# Axial oxidant depletion length in a loaded furnace tube

Wafers near the gas inlet of an oxidation furnace take up oxidant, so wafers further along the tube meet a lower concentration. The balance between supply by the gas flow and uptake by the wafers gives a depletion length $L$, from which the growth rate at each wafer and the flow needed for a uniform load follow.

## Premises and conventions

The coordinate $z$ runs along the tube in the direction of flow. The load begins at $z=0$. The wafers stand across the tube with a uniform pitch $p$.

1. **Plug flow.** The gas moves along $z$ with a volume flow $Q$, measured at the tube temperature and pressure. The oxidant concentration $C$ (molecules per volume) is uniform over each cross-section, including the gaps between wafers. Axial diffusion is left out.
2. **Uniform conditions.** The gas is ideal, and its temperature $T$ and pressure $P$ are the same along the load.
3. **First-order growth.** The uptake per oxidising area is $J=k_sC$, with the same constant $k_s$ on all wafers and throughout the run. This describes growth limited by a first-order surface reaction. The reverse reaction is left out.
4. **Oxidising surface.** Both faces of each wafer oxidise. Wafer edges and tube walls take up no oxidant.
5. **Steady state.** The concentration profile no longer changes with time. Growth times are counted from the moment this profile is established.

The inlet concentration is $C_0=C(0)$, and $R_0$ is the growth rate, in oxide thickness per time, at concentration $C_0$.

## Step 1: Convert growth rate into oxidant uptake

Let $N_1$ be the number of oxidant molecules needed to form a unit volume of oxide. Growth at rate $R$ adds a volume $R$ of oxide per unit area and time, so

$$
J=N_1R .
$$

For steam the reaction is

$$
\mathrm{Si}+2\,\mathrm{H_2O}\longrightarrow \mathrm{SiO_2}+2\,\mathrm{H_2}.
$$

Two water molecules are needed for each SiO₂ formula unit. If the oxide contains $n_{\rm ox}$ such units per volume, then

$$
N_1=2n_{\rm ox}.
$$

Premise 3 gives $R=k_sC/N_1$. At the inlet, $R_0=k_sC_0/N_1$. Dividing the two relations eliminates $k_s$:

$$
R(z)=R_0\,\frac{C(z)}{C_0}.
$$

## Step 2: Show that the volume flow is constant

For an ideal gas carrying $\Phi$ molecules of all species per time,

$$
Q=\frac{\Phi k_BT}{P}.
$$

The steam reaction returns one H₂ molecule for each H₂O molecule consumed. Thus $\Phi$ is constant along the load, and so is $Q$, whatever the steam fraction.

For an oxidant that leaves no gaseous product, such as O₂ forming SiO₂, $\Phi$ falls. If the inlet oxidant fraction is $y_0$, the total fall cannot exceed $y_0\Phi(0)$. Therefore

$$
(1-y_0)Q(0)\le Q(z)\le Q(0),
$$

and $Q$ becomes constant in the dilute limit $y_0\to0$. The derivation below applies to steam, and to O₂ in this limit.

## Step 3: Balance the oxidant in a slice

Let $a$ be the oxidising area per tube length. For wafers of diameter $d$, two faces have area $A_w=\pi d^2/2$, and one wafer occupies the length $p$. Hence

$$
a=\frac{A_w}{p}=\frac{\pi d^2}{2p}.
$$

In a slice from $z$ to $z+\Delta z$, oxidant enters at rate $QC(z)$ and leaves with the gas at rate $QC(z+\Delta z)$. The wafers take up $aN_1R\,\Delta z$. In steady state,

$$
QC(z)-QC(z+\Delta z)=aN_1R(z)\,\Delta z
$$

to first order in $\Delta z$. Dividing by $\Delta z$ and letting $\Delta z\to0$ gives

$$
Q\frac{dC}{dz}=-aN_1R(z)=-\frac{aN_1R_0}{C_0}\,C(z).
$$

## Step 4: Solve for the concentration

The coefficient of $C$ is constant, so the variables separate:

$$
\int_{C_0}^{C(z)}\frac{dC'}{C'}=-\frac{aN_1R_0}{QC_0}\int_0^z dz'.
$$

The integrals give $\ln[C(z)/C_0]=-aN_1R_0z/(QC_0)$. Hence

$$
\boxed{C(z)=C_0e^{-z/L},\qquad L=\frac{QC_0}{aN_1R_0}}
$$

The growth rate has the same profile, $R(z)=R_0e^{-z/L}$. The oxide grown in time $t$ is $X(z)=R_0t\,e^{-z/L}$.

Substituting $N_1R_0=k_sC_0$ gives the equivalent form

$$
L=\frac{Q}{ak_s}.
$$

Raising the steam fraction at fixed $Q$ and $k_s$ therefore leaves $L$ unchanged: $C_0$ and $R_0$ rise by the same factor.

## Step 5: Check the balance over the whole load

A load of $N$ wafers has length $\ell=Np$. Its total uptake per time is

$$
\int_0^\ell aN_1R_0e^{-z/L}\,dz
=aN_1R_0L\left(1-e^{-\ell/L}\right)
=QC_0\left(1-e^{-\ell/L}\right).
$$

This equals the inlet supply $QC_0$ minus the outlet flow $QC(\ell)$. The consumed fraction of the oxidant is therefore $1-e^{-\ell/L}$.

## Step 6: Account for separate wafers

The area $a$ spreads each wafer over one pitch. To test this step, treat each pitch as a well-mixed cell. Cell $j$ receives gas at $C_{j-1}$ and releases it at $C_j$:

$$
Q(C_{j-1}-C_j)=A_wk_sC_j .
$$

Since $A_wk_s/Q=p/L$,

$$
C_j=\frac{C_{j-1}}{1+p/L},\qquad
\frac{C_N}{C_1}=\left(1+\frac pL\right)^{-(N-1)}.
$$

In the continuous model, wafer $j$ is centred at $z_j=(j-\tfrac12)p$, so the corresponding ratio is

$$
\frac{R_N}{R_1}=e^{-(N-1)p/L}.
$$

For $x=p/L>0$, integrating $1-s<1/(1+s)<1$ from $s=0$ to $x$ gives

$$
x-\frac{x^2}{2}<\ln(1+x)<x .
$$

The exponents of the two models thus differ by a relative amount smaller than $p/(2L)$.

## Step 7: Use the standard flow

Flow controllers can be specified by a standard volume flow $V_s$, which represents a molecular flow. Here the standard state is an ideal gas at 273.15 K and 101325 Pa. This convention also counts the steam as an ideal gas. With standard values $T_s$ and $P_s$,

$$
\Phi=\frac{P_sV_s}{k_BT_s},\qquad QC_0=y_0\Phi,
$$

where $\Phi$ is the total molecular flow at the inlet. The depletion length becomes

$$
L=\frac{y_0P_sV_s}{k_BT_s\,aN_1R_0}.
$$

The tube temperature has cancelled from $QC_0$. It still acts through the growth rate $R_0$.

Suppose the last wafer may grow more slowly than the first by at most a fraction $\varepsilon$. Then $1-e^{-(N-1)p/L}\le\varepsilon$, or

$$
L\ge\frac{(N-1)p}{-\ln(1-\varepsilon)}.
$$

Inserting $L$ and $ap=A_w$ gives the minimum standard flow at fixed inlet composition:

$$
V_{s,\min}=\frac{k_BT_s}{P_s}\,
\frac{(N-1)A_wN_1R_0}{y_0\,[-\ln(1-\varepsilon)]}.
$$

The pitch has cancelled. Within this model, spreading the same wafers over a longer tube does not change the ratio of the last growth rate to the first.

## Numerical illustration

Consider 100 silicon wafers in 5 percent steam, with N₂ as the remaining inlet gas, at 850 °C. The tube pressure equals the standard pressure. The oxide density and inlet growth rate are assumed model parameters.

| Quantity | Value |
|---|---|
| Wafer diameter $d$ | 150 mm |
| Pitch $p$ | 5 mm |
| Total standard flow $V_s$, including steam | 150 cm³/s |
| Oxidation time $t$ | 7200 s |
| Assumed oxide density $n_{\rm ox}$ | 2.2 × 10²² cm⁻³ |
| Assumed inlet growth rate $R_0$ | 0.001 nm/s |

**Area and uptake.** The oxidising area per length is $a=$ 7.07 m²/m. The reaction requires $N_1=$ 4.40 × 10²² cm⁻³. The initial uptake per tube length is therefore $aN_1R_0=$ 3.11 × 10¹⁷ m⁻¹ s⁻¹.

**Supply.** The hot volume flow is $Q=$ 617 cm³/s, and the inlet steam concentration is $C_0=$ 3.27 × 10¹⁷ cm⁻³. Their product is $QC_0=$ 2.02 × 10²⁰ s⁻¹.

**Depletion length.** Dividing supply by uptake per length gives

$L=$ **648 m**.

The load itself is 0.500 m long. It consumes 0.0771 percent of the steam.

**Uniformity.** The last wafer grows more slowly than the first by 0.0764 percent. In the stated time, the oxide grown at the inlet concentration is 7.20 nm thick, and the thickness difference between the first and last wafers is 0.00550 nm.

**Required flow.** For an allowed rate difference of 0.1 percent, the minimum total standard flow is 115 cm³/s. The chosen flow exceeds this minimum, so the model load meets the uniformity target.

The growth-rate difference between the first and last wafers falls as the total standard flow $V_s$ rises, plotted here for loads of 50, 100 and 200 wafers. The wafer diameter is held at 150 mm, the inlet steam fraction at 5 percent and the inlet growth rate at 0.001 nm/s. Each curve meets the allowed difference at the minimum flow for its load, and a larger load needs a larger flow.

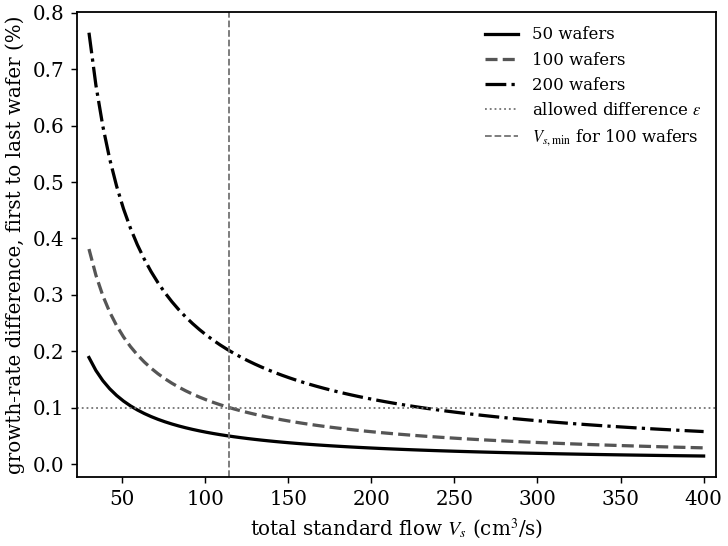

